## Water limit for fluorinating an oxide with HF

The conversion of an oxide to its fluoride by hydrogen fluoride releases water, and water drives the reverse reaction, hydrolysis of the fluoride. For a metal M of oxidation number $n$ the reaction, written per mole of metal, is

$$\mathrm{MO}_{n/2}(s)+n\,\mathrm{HF}(g)\rightarrow \mathrm{MF}_n(s)+\tfrac n2\,\mathrm{H_2O}(g). \tag{1}$$

The aim is the largest water pressure at which (1) can run forward at a given HF pressure.

### Premises and conventions

1. The temperature $T$ is uniform. The partial pressures $p_{\mathrm{HF}}$ and $p_{\mathrm{H_2O}}$ are those at the reacting surface.
2. The gas is ideal, and HF is present as the monomer.
3. Oxide and fluoride are pure, separate solids. Their surface and strain energies, and the change of their chemical potentials with pressure, are set to zero.
4. No other condensed phase forms. This premise is relaxed in a later section.
5. Reaction (1) is not coupled to another process that supplies free energy.

The standard pressure is $p^\circ=$ 100 kPa. The extent of reaction $\xi$ is the amount of $\mathrm{MF}_n$ formed, and $\Delta_rG$ is the Gibbs energy of reaction per mole of this extent. $R$ is the gas constant.

### Direction of the reaction

For a single reaction at uniform temperature, the second law gives the entropy $d_iS$ produced inside the system as

$$T\,d_iS=-\Delta_rG\,d\xi\ge 0 .$$

A net forward reaction has $d\xi>0$ and, at a finite rate, produces entropy. It therefore requires

$$\Delta_rG<0. \tag{2}$$

At $\Delta_rG=0$ the reaction is at equilibrium, and at $\Delta_rG>0$ the permitted direction is hydrolysis. The inequality fixes the direction and leaves the rate undetermined.

### The reaction quotient

By premises 2 and 3 the chemical potentials are

$$\mu_i=\mu_i^\circ(T)+RT\ln\frac{p_i}{p^\circ}\quad\text{(gases)},\qquad \mu_j=\mu_j^\circ(T)\quad\text{(solids)}.$$

The Gibbs energy of reaction is the sum over products minus the sum over reactants, each weighted by its coefficient in (1):

$$\Delta_rG=\mu_{\mathrm{MF}_n}+\tfrac n2\mu_{\mathrm{H_2O}}-\mu_{\mathrm{MO}_{n/2}}-n\mu_{\mathrm{HF}} .$$

Inserting the potentials and collecting the standard terms in $\Delta_rG^\circ$ gives

$$\Delta_rG=\Delta_rG^\circ+RT\ln Q,\qquad
Q=\frac{(p_{\mathrm{H_2O}}/p^\circ)^{n/2}}{(p_{\mathrm{HF}}/p^\circ)^{n}} . \tag{3}$$

The standard pressure enters $Q$ with the power $n-n/2=n/2$. The HF pressure enters with the power $-n=-2\cdot n/2$. All factors thus share the exponent $n/2$:

$$Q=r^{\,n/2},\qquad r=\frac{p_{\mathrm{H_2O}}\,p^\circ}{p_{\mathrm{HF}}^2}. \tag{4}$$

The ratio $r$ is dimensionless.

### The water limit

Define the equilibrium constant of (1) by $K=\exp(-\Delta_rG^\circ/RT)$. Then $\Delta_rG^\circ=-RT\ln K$, and (3) becomes

$$\Delta_rG=RT\ln\frac QK .$$

Since $RT>0$, condition (2) is equivalent to $Q<K$, that is, to $r^{n/2}<K$. The map $x\mapsto x^{2/n}$ increases strictly for positive $x$, so raising both sides to the power $2/n$ preserves the inequality:

$$\boxed{\;\frac{p_{\mathrm{H_2O}}\,p^\circ}{p_{\mathrm{HF}}^2}<K^{2/n}\;} \tag{5}$$

Solved for the water pressure, this reads

$$p_{\mathrm{H_2O}}<p_{\max}=K^{2/n}\,\frac{p_{\mathrm{HF}}^2}{p^\circ}. \tag{6}$$

At fixed temperature the tolerated water pressure grows as the square of the HF pressure, whatever the value of $n$. The reason is charge balance: one oxide ion is replaced by two fluoride ions, so each $\mathrm{H_2O}$ released costs two HF.

The constant in (6) has a direct meaning. Multiplying (1) by $2/n$ gives the reaction per mole of water,

$$\tfrac2n\mathrm{MO}_{n/2}+2\,\mathrm{HF}\rightarrow\tfrac2n\mathrm{MF}_n+\mathrm{H_2O},$$

whose standard Gibbs energy is $2\Delta_rG^\circ/n$. Its equilibrium constant is

$$K_{\mathrm O}=\exp\!\left(-\frac{2\Delta_rG^\circ}{nRT}\right)=K^{2/n}. \tag{7}$$

Oxides of metals with different oxidation numbers are therefore ranked by $K_{\mathrm O}$, and not by $K$: at the same temperature and HF pressure, the oxide with the larger $K_{\mathrm O}$ tolerates more water.

### Consequences for the gas supply

**Smallest HF pressure.** For a given water background, (5) can be solved for the HF pressure. Both pressures are positive, so

$$p_{\mathrm{HF}}>p_{\min}=\sqrt{\frac{p_{\mathrm{H_2O}}\,p^\circ}{K_{\mathrm O}}}. \tag{8}$$

**Wet HF of fixed composition.** Let the water come with the HF in the fixed ratio $w=p_{\mathrm{H_2O}}/p_{\mathrm{HF}}$. Substituting $p_{\mathrm{H_2O}}=w\,p_{\mathrm{HF}}$ in (5) and cancelling one factor $p_{\mathrm{HF}}$ gives

$$p_{\mathrm{HF}}>\frac{w\,p^\circ}{K_{\mathrm O}} .$$

Lowering the pressure of such a mixture at constant composition lowers the ratio of tolerated to actual water pressure, because the tolerance falls quadratically while the water pressure falls linearly.

**Temperature.** The Gibbs–Helmholtz relation, $d(\Delta_rG^\circ/T)/dT=-\Delta_rH^\circ/T^2$, applied to (7) at fixed $p_{\mathrm{HF}}$ gives

$$\frac{d\ln p_{\max}}{dT}=\frac{2\,\Delta_rH^\circ}{nRT^2}. \tag{9}$$

If the reaction is exothermic, the tolerated water pressure falls on heating.

### Water made by the reaction itself

In a closed volume the product water accumulates. Let the volume and temperature be constant, let the initial pressures be $p_h$ for HF and $p_w$ for water, and let enough oxide be present that some remains at the end. The volume change of the solids is set to zero. Two HF are consumed for each $\mathrm{H_2O}$ formed. When the HF pressure has reached $x$, the water pressure is therefore

$$p_{\mathrm{H_2O}}=p_w+\tfrac12(p_h-x).$$

The forward reaction stops at equality in (5):

$$\frac{K_{\mathrm O}}{p^\circ}x^2+\frac x2-b=0,\qquad b=p_w+\frac{p_h}{2}. \tag{10}$$

For $x>0$ the left side increases strictly, and at $x=0$ it equals $-b<0$. Hence there is one positive root,

$$x_f=\frac{-\tfrac12+\sqrt{\tfrac14+4K_{\mathrm O}b/p^\circ}}{2K_{\mathrm O}/p^\circ}. \tag{11}$$

At $x=p_h$ the left side of (10) equals $K_{\mathrm O}p_h^2/p^\circ-p_w$, which is the initial tolerance minus the initial water pressure. The root therefore lies below $p_h$, and HF is consumed, precisely when the initial gas satisfies (5).

### An oxyfluoride between oxide and fluoride

Now relax premise 4 for $n=3$ and admit a pure solid MOF. The conversion divides into two steps:

$$\mathrm{MO}_{3/2}+\mathrm{HF}\rightarrow\mathrm{MOF}+\tfrac12\mathrm{H_2O}\quad(K_1),$$
$$\mathrm{MOF}+2\,\mathrm{HF}\rightarrow\mathrm{MF_3}+\mathrm{H_2O}\quad(K_2).$$

Their quotients are $r^{1/2}$ and $r$, so the same ratio $r$ governs both. The first step requires $r<K_1^2$ and the second $r<K_2$. The steps add up to (1), hence $K=K_1K_2$ and

$$K^{2/3}=(K_1^2)^{1/3}\,K_2^{2/3}. \tag{12}$$

The limit in (5) is thus a weighted geometric mean of the limits of the two steps.

Twice the first step minus the second is $2\,\mathrm{MO}_{3/2}+\mathrm{MF_3}\rightarrow3\,\mathrm{MOF}$, with equilibrium constant $K_1^2/K_2$. If MOF is stable against decomposition into oxide and fluoride, this constant exceeds 1. Equation (12) then gives

$$K_2<K^{2/3}<K_1^2 .$$

In that case complete conversion to the trifluoride needs the stricter condition $r<K_2$, while partial fluorination to MOF is possible up to $r=K_1^2$. The square law holds for each limit, with its own constant.

### Illustration: an yttrium oxide coating

Consider a model of an yttrium oxide chamber coating that is converted to $\mathrm{YF_3}$ at 600 K under premises 1 to 5, so that no oxyfluoride forms. Here $n=3$, and the reaction is

$$\mathrm{YO_{3/2}}+3\,\mathrm{HF}\rightarrow\mathrm{YF_3}+\tfrac32\mathrm{H_2O}.$$

The standard reaction enthalpy at this temperature is assumed to be −300 kJ/mol and the standard reaction entropy −180 J/(mol K), both per mole of $\mathrm{YF_3}$. The results below are those of this model. The HF pressure is 0.01 Pa and the water pressure 1 Pa.

**Equilibrium constant.** From $\Delta_rG^\circ=\Delta_rH^\circ-T\Delta_rS^\circ$ the standard Gibbs energy is −192 kJ/mol. Equation (7) gives $K_{\mathrm O}=K^{2/3}=$ 1.39 × 10¹¹.

**Water limit.** Equation (6) gives $p_{\max}=$ 139 Pa. The water pressure lies below this limit, so conversion to the fluoride is permitted. The Gibbs energy of reaction in this gas is −36.9 kJ/mol, which is negative as (2) requires. If the HF pressure were ten times lower, the limit would be one hundred times lower, 1.39 Pa.

**Smallest HF pressure.** At the stated water pressure, (8) gives $p_{\min}=$ 8.48 × 10⁻⁴ Pa.

The HF pressure is varied in the plot of the water limit (6), with the temperature held at 600 K and the standard reaction enthalpy and entropy at their assumed values. Conversion to the fluoride is permitted below the curve and hydrolysis above it. The stated gas, where the two marked pressures cross, lies in the conversion region, and the curve meets the marked water pressure at $p_{\min}$.

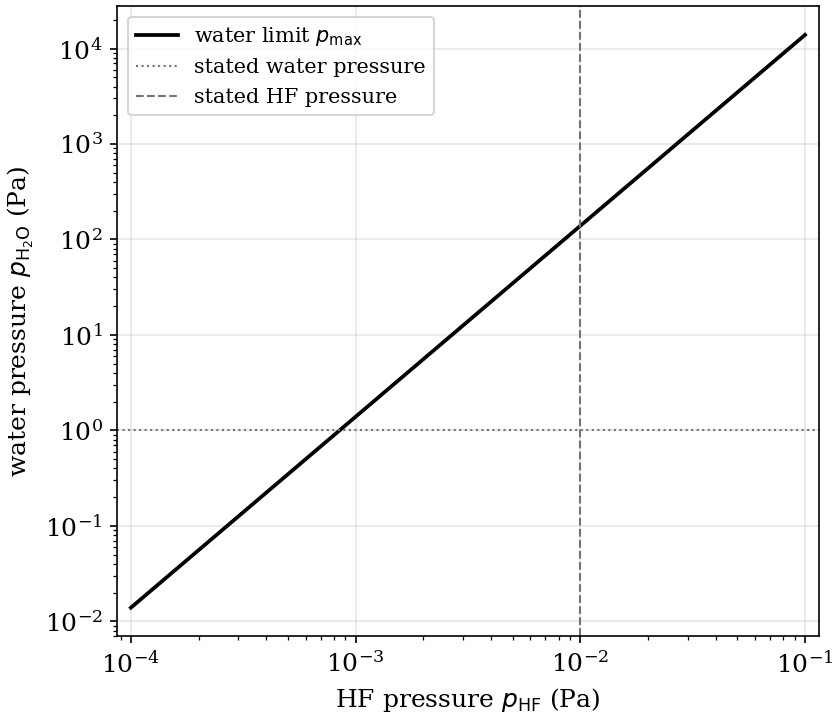

**Closed volume.** If the gas is shut in with excess oxide at these initial pressures, (11) gives a final HF pressure of 8.50 × 10⁻⁴ Pa. The reaction has then consumed 91.5 % of the HF and stops at the water limit.